# Choosing U for a target bond length

In a two-orbital model of a metal–ligand bond, shared electrons pull the atoms together against a repulsion. A Hubbard correction $U$ penalizes fractional occupation of the metal d orbital and so weakens the pull. The energy gap $\Delta$ between the orbitals is independent of length. For each gap, the repulsion is set to give 2.00 Å at $U=0$. The parameters are illustrative and describe no particular material.

You want a bond length of 2.08 Å.

1. For $\Delta=3$ eV, estimate the required $U$ from the forces in (a), then check it in (b).
2. Your $U$ may be wrong by 0.5 eV. Which of the three gaps, each with its own best $U$, keeps the length closest to target?
3. Would you choose the same gap for a target just above 2.00 Å?

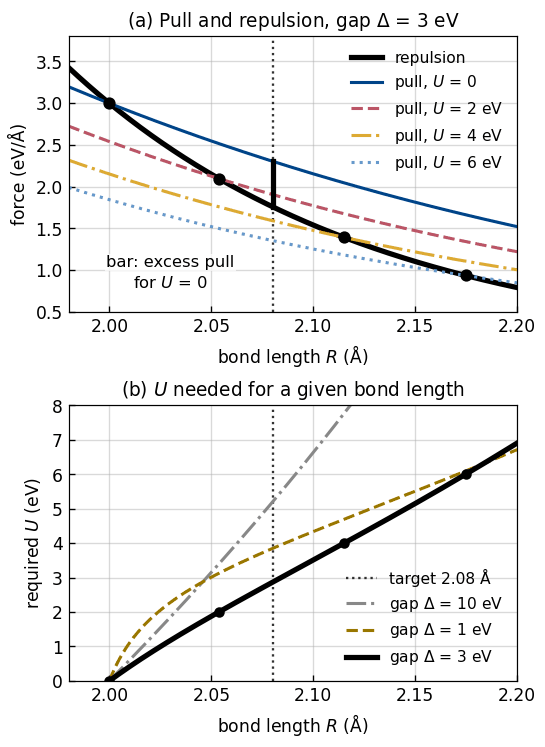

## Solution

**1.** The pull must drop by the full height of the black bar. On the dotted line, the repulsion is about 1.75 eV/Å, while the pulls for $U=2$ and 4 eV are about 1.9 and 1.6 eV/Å. Interpolating,

$$U\approx 2+2\times\frac{1.9-1.75}{1.9-1.6}=3\ \text{eV}.$$

In (b), the black curve meets the dotted line slightly below this value, so fine-tune $U$ there.

**2.** An error in $U$ shifts the length by that error divided by the slope in (b), so the steepest curve is best. Between 2.05 and 2.10 Å:

- Grey rises by about 3.5 eV: slope 70 eV/Å, shift $0.5/70\approx0.007$ Å.
- Olive rises by about 1.3 eV: slope 26 eV/Å, shift $0.5/26\approx0.02$ Å.

Black lies between them. Choose $\Delta=10$ eV, with $U$ read where grey crosses the dotted line.

**3.** No. At the lower left of (b), olive is steepest, so $\Delta=1$ eV is now the least sensitive. With this small gap, the bond order starts near its maximum, and a little $U$ removes only a small fraction of the pull. As $U$ makes the sharing more unequal, that protection fades and the curve flattens. The most tolerant gap therefore depends on the target length.